# How does the local relativity parameter behave at a nucleus, and what happens to the reduced gradient?

## Question

I want to evaluate a semilocal relativistic density functional in the K shell of silicon. Besides the electron density $n$, its ingredients are the local relativity parameter and the reduced density gradient,

$$\beta=\frac{\hbar k_F}{mc},\qquad s=\frac{|\nabla n|}{2k_F\,n},$$

where $k_F$ is the Fermi wave number of a uniform, spin-unpolarised electron gas with the local density $n(\mathbf r)$.

How does $\beta$ depend on the Wigner–Seitz radius, and how large is it at the nucleus for a Schrödinger 1s pair? Do $\beta$ and $s$ stay finite there if I use the Dirac density of a point nucleus instead? I would like two independent derivations, with the assumptions of each, so that I can check one against the other.

## Answer

### Conventions and result

I use Hartree atomic units, $\hbar=m=e^2/4\pi\varepsilon_0=1$. Lengths are then in Bohr radii $a_0$, the speed of light is $c=1/\alpha$ with $\alpha$ the fine-structure constant, and $\beta=\alpha k_F$. The Wigner–Seitz radius is defined by $n=3/(4\pi r_s^3)$.

The K shell is modelled as two non-interacting electrons in the lowest s level of the potential $-Z/r$ of a fixed point nucleus. Subscripts S and D mark the Schrödinger and Dirac cases. I abbreviate

$$\zeta=Z\alpha,\qquad \gamma=\sqrt{1-\zeta^2},\qquad \delta=2(1-\gamma),\qquad y=2Zr,$$

and take $0<\zeta<1$, so that $0<\gamma<1$ and $0<\delta<2$.

The three results to be derived are

$$\beta=\alpha\,(3\pi^2n)^{1/3}=\left(\frac{9\pi}{4}\right)^{1/3}\frac{\alpha}{r_s},\tag{1}$$

$$\beta_S(0)=(6\pi)^{1/3}Z\alpha,\qquad s_S(0)=(6\pi)^{-1/3},\tag{2}$$

$$\beta_D\propto r^{-2(1-\gamma)/3},\qquad s_D\propto r^{-(2\gamma+1)/3}\qquad(r\to0).\tag{3}$$

In numbers, $\beta$ = 0.0140/$r_s$, $\beta_S(0)$ = 2.66 $Z\alpha$ and $s_S(0)$ = 0.376, where values at the origin mean limits $r\to0$. Both ingredients are finite at the nucleus for the Schrödinger pair, and both diverge for the Dirac pair.

Both routes start from the same wave equations. The Schrödinger Hamiltonian is $-\tfrac12\nabla^2-Z/r$, and the pair density is $n_S=2\psi^2$ for a real normalised orbital $\psi$.

A Dirac $s_{1/2}$ state ($\kappa=-1$) has an upper component proportional to $(G/r)\,\Omega_{-1}$ and a lower component proportional to $i(F/r)\,\Omega_{+1}$. Here $G$ and $F$ are real, and the spinor harmonics obey $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{-1}=-\Omega_{+1}$ and $\Omega^\dagger\Omega=1/4\pi$. Let $x=r/\alpha$ be the radius in reduced Compton wavelengths, and let $\varepsilon$ be the energy, rest energy included, in units of $mc^2$. The radial equations are

$$\begin{aligned}\frac{dG}{dx}&=\frac{G}{x}+\Big(1+\varepsilon+\frac{\zeta}{x}\Big)F,\\ \frac{dF}{dx}&=-\frac{F}{x}+\Big(1-\varepsilon-\frac{\zeta}{x}\Big)G.\end{aligned}\tag{4}$$

A bound state means a solution with $|\varepsilon|<1$ and finite $\langle1/r\rangle$ and $\langle r\rangle$. With the normalisation $\int_0^\infty(G^2+F^2)\,dx=1$, the pair density is

$$n_D=\frac{G^2+F^2}{2\pi\alpha\,r^2}.\tag{5}$$

### Route 1: count plane waves and solve for the orbitals by series

**The uniform gas.** In a periodic box of volume $V$, each allowed wave vector occupies a volume $(2\pi)^3/V$ of $k$-space and carries two spin states. Both the Schrödinger energy $k^2/2$ and the positive Dirac energy $\sqrt{c^2k^2+c^4}$ increase with $k$, so in either theory the occupied states fill a sphere. For $V\to\infty$,

$$n=\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}k_F^3=\frac{k_F^3}{3\pi^2}.$$

Setting this equal to $3/(4\pi r_s^3)$ gives $k_F^3=9\pi/(4r_s^3)$, and multiplying $k_F$ by $\alpha$ gives (1).

The slope of the Dirac energy at $k_F$ is the Fermi velocity, $v_F=c\,\beta/\sqrt{1+\beta^2}$. It stays below $c$ however large $\beta$ becomes.

**The Schrödinger pair.** For an s state of energy $E=-\eta^2/2$ with $\eta>0$, write $\psi=e^{-\eta r}w(r)$. The Schrödinger equation becomes

$$w''+\Big(\frac2r-2\eta\Big)w'+\frac{2(Z-\eta)}{r}\,w=0.$$

For the solution that is regular at the origin, $w=\sum_{j\ge0}w_jr^j$, comparison of powers gives

$$w_{j+1}=\frac{2\,[\eta(j+1)-Z]}{(j+1)(j+2)}\,w_j.$$

If the series does not terminate, the ratio of successive coefficients approaches $2\eta/j$. Then $w$ grows as $e^{2\eta r}$ times a power of $r$, and $\psi$ cannot be normalised. Termination at $j=J$ requires $\eta=Z/(J+1)$, so the lowest level has $J=0$, $\eta=Z$ and constant $w$.

Normalisation gives $\psi=(Z^3/\pi)^{1/2}e^{-Zr}$, and hence

$$n_S=\frac{2Z^3}{\pi}\,e^{-y}.$$

The local Fermi wave number is $k_F=(6\pi)^{1/3}Z\,e^{-y/3}$, and $|\nabla n_S|/n_S=2Z$. Therefore

$$\beta_S=(6\pi)^{1/3}Z\alpha\,e^{-y/3},\qquad s_S=(6\pi)^{-1/3}e^{y/3},\tag{6}$$

which reduces to (2) at $y=0$.

**The Dirac pair.** The origin is a regular singular point of (4), so the Frobenius method applies. With $\lambda=\sqrt{1-\varepsilon^2}$, put

$$G=x^\nu e^{-\lambda x}\sum_{j\ge0}g_jx^j,\qquad F=x^\nu e^{-\lambda x}\sum_{j\ge0}f_jx^j.$$

Comparison of powers, with $g_{-1}=f_{-1}=0$, gives

$$\begin{aligned}(j+\nu-1)\,g_j-\zeta f_j&=\lambda g_{j-1}+(1+\varepsilon)f_{j-1},\\ \zeta g_j+(j+\nu+1)\,f_j&=(1-\varepsilon)g_{j-1}+\lambda f_{j-1}.\end{aligned}\tag{7}$$

At $j=0$ the right sides vanish, and a nonzero solution requires

$$\det\begin{pmatrix}\nu-1&-\zeta\\ \zeta&\nu+1\end{pmatrix}=\nu^2-1+\zeta^2=0.\tag{8}$$

The roots are $\nu=\pm\gamma$. The negative root makes the integrand of $\langle1/r\rangle$ behave as $x^{-2\gamma-1}$, which is not integrable. Thus $\nu=\gamma$ and $f_0/g_0=-(1-\gamma)/\zeta$. For $j\ge1$ the determinant of the left sides of (7) is $j(j+2\gamma)\ne0$, so all further coefficients follow from $g_0$.

The second right side in (7) is $\lambda/(1+\varepsilon)$ times the first. The left sides must be in the same ratio:

$$\lambda\,[(j+\gamma-1)g_j-\zeta f_j]=(1+\varepsilon)\,[\zeta g_j+(j+\gamma+1)f_j].$$

For a series that does not terminate, this gives $f_j/g_j\to\lambda/(1+\varepsilon)$ at large $j$. Equation (7) then gives $g_j/g_{j-1}\simeq2\lambda/j$, and the solution grows exponentially.

The series must therefore end at some $j=J$, which requires $\lambda g_J+(1+\varepsilon)f_J=0$. Inserting this ratio in the preceding relation and using $\lambda^2=(1+\varepsilon)(1-\varepsilon)$ gives

$$\lambda\,(J+\gamma)=\zeta\varepsilon,\qquad\text{so}\qquad \varepsilon=\Big[1+\frac{\zeta^2}{(J+\gamma)^2}\Big]^{-1/2}.$$

The energy increases with $J$. The K shell has $J=0$, with $\varepsilon=\gamma$ and $\lambda=\zeta$. Its termination condition, $f_0/g_0=-\zeta/(1+\gamma)$, agrees with the ratio found at $j=0$ because $\zeta^2=1-\gamma^2$.

Both $G$ and $F$ are now proportional to $x^\gamma e^{-\zeta x}$. Since $2\zeta x=y$, Euler's integral for the gamma function fixes the normalisation as

$$G^2+F^2=\frac{2\zeta}{\Gamma(2\gamma+1)}\,y^{2\gamma}e^{-y}.$$

Equation (5) gives

$$n_D=\frac{2Z^3}{\pi}\,\mathcal N\,y^{-\delta}e^{-y},\qquad \mathcal N=\frac{2}{\Gamma(2\gamma+1)}.\tag{9}$$

Near the nucleus $n_D\propto r^{2\gamma-2}$, which diverges but is integrable over the volume. Differentiation gives $|\nabla n_D|/n_D=2Z(1+\delta/y)$, and the definitions of $\beta$ and $s$ give

$$\beta_D=(6\pi\mathcal N)^{1/3}Z\alpha\;y^{-\delta/3}e^{-y/3},\tag{10}$$

$$s_D=(6\pi\mathcal N)^{-1/3}\Big(1+\frac{\delta}{y}\Big)\,y^{\delta/3}e^{y/3}.\tag{11}$$

As $y\to0$, $\beta_D$ grows as $y^{-\delta/3}$ and $s_D$ grows as $y^{-1+\delta/3}$. Since $\delta/3=2(1-\gamma)/3$ and $1-\delta/3=(2\gamma+1)/3$, this is (3).

### Route 2: use the diffusion kernel, sum rules and inequalities

**The uniform gas.** In infinite space the kernel of the operator $e^{\tau\nabla^2/2}$, with $\tau>0$, is the normalised Gaussian that solves the diffusion equation,

$$(2\pi\tau)^{-3/2}\exp\Big(-\frac{|\mathbf r-\mathbf r'|^2}{2\tau}\Big).$$

Its value at $\mathbf r=\mathbf r'$ is the trace of the operator per unit volume. Let $n(\mu)$ be the number of states per volume, both spins included, for which the eigenvalue of $-\nabla^2/2$ lies below $\mu$. Writing the trace as a sum over eigenvalues and integrating by parts gives

$$\tau\int_0^\infty e^{-\tau\mu}\,n(\mu)\,d\mu=\frac{2}{(2\pi\tau)^{3/2}}.$$

The Laplace transform of $\mu^{3/2}$ is $\Gamma(5/2)\,\tau^{-5/2}$, with $\Gamma(5/2)=3\sqrt\pi/4$. By uniqueness of the transform,

$$n(\mu)=\frac{2\,\mu^{3/2}}{(2\pi)^{3/2}\,\Gamma(5/2)}=\frac{(2\mu)^{3/2}}{3\pi^2}.$$

The square of the free Dirac Hamiltonian is $-c^2\nabla^2+c^4$, and each eigenfunction of the Laplacian carries two positive-energy states. Filling these states in order of energy is therefore the same as filling them in order of $\mu$, and the count holds in both theories.

The largest occupied momentum is $k_F=\sqrt{2\mu}=(3\pi^2n)^{1/3}$. Inserting the definition of $r_s$ gives (1).

**The Schrödinger pair.** Take any real normalised $\psi$ with finite kinetic energy $T=\tfrac12\int|\nabla\psi|^2d^3r$. The identity $\nabla\cdot\hat{\mathbf r}=2/r$, an integration by parts and the Cauchy–Schwarz inequality give

$$\Big\langle\frac1r\Big\rangle=-\int\psi\,\partial_r\psi\,d^3r\le\Big(\int(\partial_r\psi)^2\,d^3r\Big)^{1/2}\le\sqrt{2T}.$$

The energy expectation value is then bounded below:

$$E\ge T-Z\sqrt{2T}=\tfrac12\big(\sqrt{2T}-Z\big)^2-\tfrac12Z^2\ge-\tfrac12Z^2.$$

Equality throughout requires that $\psi$ have no angular dependence, that $\partial_r\psi$ be a constant negative multiple of $\psi$, and that $\sqrt{2T}=Z$. Together these conditions say $\partial_r\psi=-Z\psi$. This equation has a normalisable solution, so the bound is attained, and by the variational principle it characterises the ground state. The ground-state density thus obeys

$$\frac{dn_S}{dr}=-2Z\,n_S.\tag{12}$$

The value at the nucleus follows from the moments $M_k=\int_0^\infty r^kn_S\,dr$. Multiplying (12) by $1$, $r$ and $r^2$ and integrating gives

$$n_S(0)=2ZM_0,\qquad M_0=2ZM_1,\qquad M_1=ZM_2.$$

The shell holds two electrons, so $4\pi M_2=2$ and

$$n_S(0)=4Z^3M_2=\frac{2Z^3}{\pi}.$$

Equation (1) then gives $\beta_S(0)=(6\pi)^{1/3}Z\alpha$. Equation (12) gives $s_S=Z/k_F$, whose value at the origin is $(6\pi)^{-1/3}$. This is (2).

**The Dirac pair.** Introduce the three real bilinear quantities

$$P=G^2+F^2,\qquad Q=G^2-F^2,\qquad W=2GF.$$

They satisfy $Q+iW=(G+iF)^2$, so $|Q+iW|=P$ at every point. With a prime for $d/dx$, (4) gives the closed system

$$\begin{aligned}P'&=\frac{2Q}{x}+2W,\\ Q'&=\frac{2P}{x}+2\Big(\varepsilon+\frac\zeta x\Big)W,\\ W'&=2P-2\Big(\varepsilon+\frac\zeta x\Big)Q.\end{aligned}\tag{13}$$

Let $A_k$, $B_k$ and $C_k$ be the integrals of $x^kP$, $x^kQ$ and $x^kW$ from zero to infinity, with $A_0=1$. For a bound state they are finite for $k=-1,0,1$.

By the first line of (13), $P'$ and $(xP)'$ are then integrable, so $P$ and $xP$ have limits at both ends of the range. These limits vanish because $P/x$, $P$ and $xP$ are integrable. Since $|Q|$ and $|W|$ do not exceed $P$, no boundary terms appear in the following integrations.

Integrating the three lines of (13) gives

$$B_{-1}+C_0=0,\qquad A_{-1}+\varepsilon C_0+\zeta C_{-1}=0,\qquad \varepsilon B_0+\zeta B_{-1}=1.$$

Multiplying the first two lines by $x$ before integrating gives

$$-1=2B_0+2C_1,\qquad -B_0=2+2\varepsilon C_1+2\zeta C_0.$$

The first and third of these five sum rules give $\zeta C_0=\varepsilon B_0-1$, and the fourth gives $2C_1=-1-2B_0$. When both are inserted in the fifth, the terms in $\varepsilon B_0$ cancel, leaving

$$B_0=\varepsilon,\qquad C_0=-\frac{1-\varepsilon^2}{\zeta}.\tag{14}$$

The second sum rule now reads

$$A_{-1}+\zeta C_{-1}=\frac{\varepsilon\,(1-\varepsilon^2)}{\zeta}.$$

Its left side is positive, because $|C_{-1}|\le A_{-1}$ and $\zeta<1$. Hence $\varepsilon>0$.

Next apply the triangle inequality for integrals:

$$|B_0+iC_0|=\Big|\int_0^\infty(Q+iW)\,dx\Big|\le\int_0^\infty P\,dx=1.$$

With (14) this says $\varepsilon^2+(1-\varepsilon^2)^2/\zeta^2\le1$. Moving $\varepsilon^2$ to the right and dividing by $1-\varepsilon^2>0$ gives $1-\varepsilon^2\le\zeta^2$. Every bound $s_{1/2}$ level therefore has $\varepsilon\ge\gamma$.

Equality requires the phase of $Q+iW$ to be independent of $x$. At $\varepsilon=\gamma$, (14) fixes that phase through $B_0+iC_0=\gamma-i\zeta$, so

$$Q=\gamma P,\qquad W=-\zeta P.$$

With these relations and $\varepsilon=\gamma$, all three lines of (13) reduce to the same equation,

$$P'=\Big(\frac{2\gamma}{x}-2\zeta\Big)P.$$

It has a positive solution with finite $A_{-1}$, $A_0$ and $A_1$. Where $P>0$, taking the square root of $Q+iW$ turns (13) back into (4). The bound is thus attained by a bound state, which is the K shell.

Since $n_D\propto P/r^2$ and $2\zeta x=y$, the density obeys

$$\frac{d\ln n_D}{d\ln r}=2\gamma-2-y=-(\delta+y).\tag{15}$$

Now $\beta\propto n^{1/3}$, while $k_F$ cancels from the product of the two ingredients:

$$\beta_D\,s_D=\frac{\alpha\,|\nabla n_D|}{2n_D}=Z\alpha\Big(1+\frac\delta y\Big).$$

Their logarithmic slopes are therefore

$$\frac{d\ln\beta_D}{d\ln r}=-\frac{\delta+y}{3},\qquad \frac{d\ln s_D}{d\ln r}=\frac{\delta+y}{3}-\frac{\delta}{\delta+y}.\tag{16}$$

At $y\to0$ the slopes tend to $-2(1-\gamma)/3$ and $\delta/3-1=-(2\gamma+1)/3$, which is (3).

The amplitudes follow as well. Integration of (15) gives $n_D=n_*\,y^{-\delta}e^{-y}$ with a constant $n_*$. The electron count is $4\pi n_*\Gamma(3-\delta)/(2Z)^3=2$, and $3-\delta=2\gamma+1$. Hence $n_*=2Z^3\mathcal N/\pi$, in agreement with (9).

### What each route assumes

**Shared premises.** Both routes define $k_F$ through a spin-unpolarised gas of free electrons, with positive-energy states in the Dirac case. Equation (1) is then a definition applied point by point, and it places no condition on how fast the density varies. For the K shell, both take two non-interacting electrons, a fixed point nucleus with $0<Z\alpha<1$, and the density (5) built from the occupied level. Both impose finite $\langle1/r\rangle$ on the Dirac state.

**Route 1** uses a periodic box in the limit of infinite volume. For the orbitals it uses separation in spherical coordinates, a Frobenius series at the origin, and normalisability at infinity to terminate that series. Finite $\langle1/r\rangle$ enters by rejecting the root $\nu=-\gamma$.

In this route the exponents come from (8), which contains neither the energy nor any part of the potential that is regular at the origin. The exponents in (3) therefore hold for any bound $s_{1/2}$ level in a potential $-Z/r$ plus a power series in $r$, such as a screening term of that form. The amplitudes in (2), (10) and (11) use the Coulomb form at all radii.

The same expansion traces the divergences to the $1/r$ singularity. Replace $-\zeta/x$ in (4) by a potential that is a power series in $x$, with value $v_0$ at the origin in units of $mc^2$. Then (8) becomes $\nu^2=1$, and up to a common factor

$$G=x+\tfrac16(1+\varepsilon-v_0)(1-\varepsilon+v_0)\,x^3+\dots,\qquad F=\tfrac13(1-\varepsilon+v_0)\,x^2+\dots$$

The density is then $n(0)+O(r^2)$, so $\beta$ is finite at the origin and $s$ tends to zero.

**Route 2** uses the diffusion kernel of infinite space and the uniqueness of the Laplace transform. Its Schrödinger part assumes finite kinetic energy and the variational principle, and it obtains the spherical symmetry of the ground state as a result. Its Dirac part assumes the $\kappa=-1$ equations, and it uses finite $\langle1/r\rangle$ and $\langle r\rangle$ to remove boundary terms.

No series or trial form enters this route. The Coulomb form is needed at all radii, because the inequalities and sum rules involve integrals over all space. The relations (14) hold for every bound $s_{1/2}$ level, whereas the first-order equations (12) and (15) belong to the lowest level, which turns the inequalities into equalities.

### Numbers for the K shell of silicon

The following values are those of the non-interacting pair with a point nucleus of charge $Z$ = 14. The parameters are $Z\alpha$ = 0.1022, $\gamma$ = 0.99477, $\delta$ = 0.01046 and $\mathcal N$ = 1.0097.

The Schrödinger density at the nucleus is 1750 $a_0^{-3}$, corresponding to $r_s$ = 0.0515. This gives $\beta_S(0)$ = 0.272 and a local Fermi velocity of 0.262 $c$.

For the Dirac pair, $\beta_D$ diverges with the exponent −0.00349 and $s_D$ with the exponent −0.9965. Equations (6), (10) and (11) give:

| $r$ (fm) | $\beta_S$ | $\beta_D$ | $s_S$ | $s_D$ |
|---|---|---|---|---|
| 1 | 0.272 | 0.280 | 0.376 | 7.58 |
| 10 | 0.271 | 0.277 | 0.376 | 1.10 |
| 100 | 0.267 | 0.271 | 0.382 | 0.452 |
| 1000 | 0.228 | 0.229 | 0.448 | 0.455 |

At 1 fm the ratio $\beta_D/\beta_S$ is 1.03, while $s_D/s_S$ is 20.2. According to (10), $\beta_D$ reaches 1 at $\log_{10}(r/a_0)$ = −163.

The singular term $\delta/y$ in (11) exceeds the constant term for $y<\delta$, that is, for $r<(1-\gamma)\,a_0/Z$. For silicon this radius is 19.8 fm.

The slope of $s_D$ in (16) increases monotonically with $y$, starts negative, and vanishes where $(\delta+y)^2=3\delta$. The Dirac reduced gradient therefore has a single minimum, at $y=\sqrt{3\delta}-\delta$. For silicon it lies at $r$ = 315 fm, where $s_D$ = 0.418. Moving inward from that radius, $s_D$ rises without bound, while $s_S$ falls to 0.376.

The steep inward rise of $s_D$, almost as $1/r$ well inside $r$ = 19.8 fm, sets it apart from the other three curves in the figure, which shows (6), (10) and (11) for $Z$ = 14 on logarithmic axes. The divergence of $\beta_D$ is so weak that its curve stays close to that of $\beta_S$ down to 1 fm. Beyond the minimum of $s_D$, the two reduced gradients nearly coincide as well.

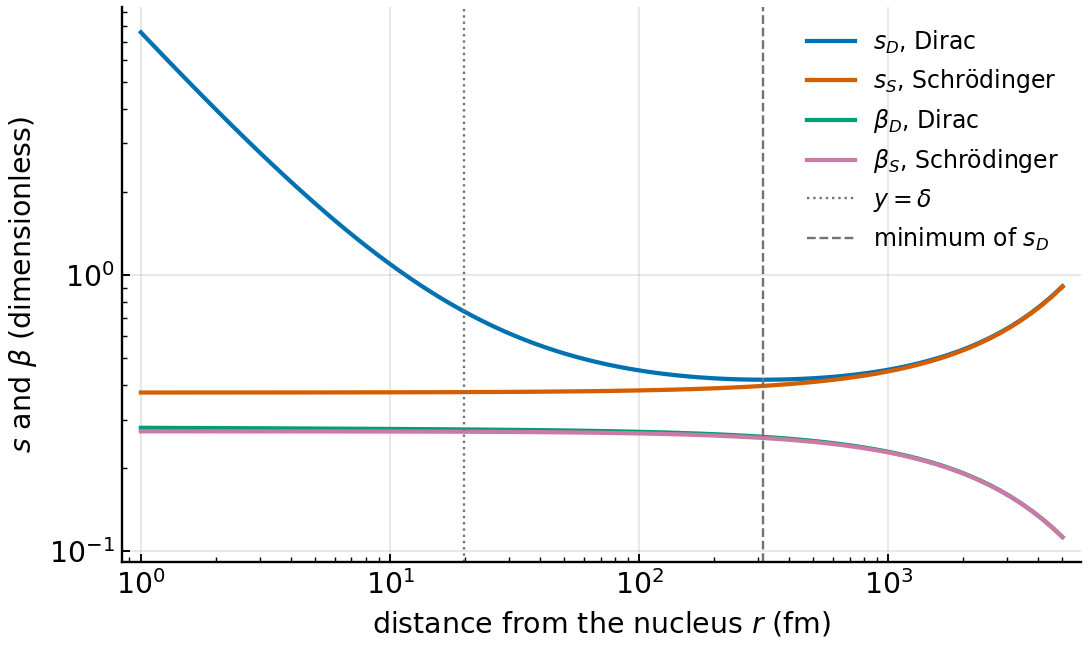

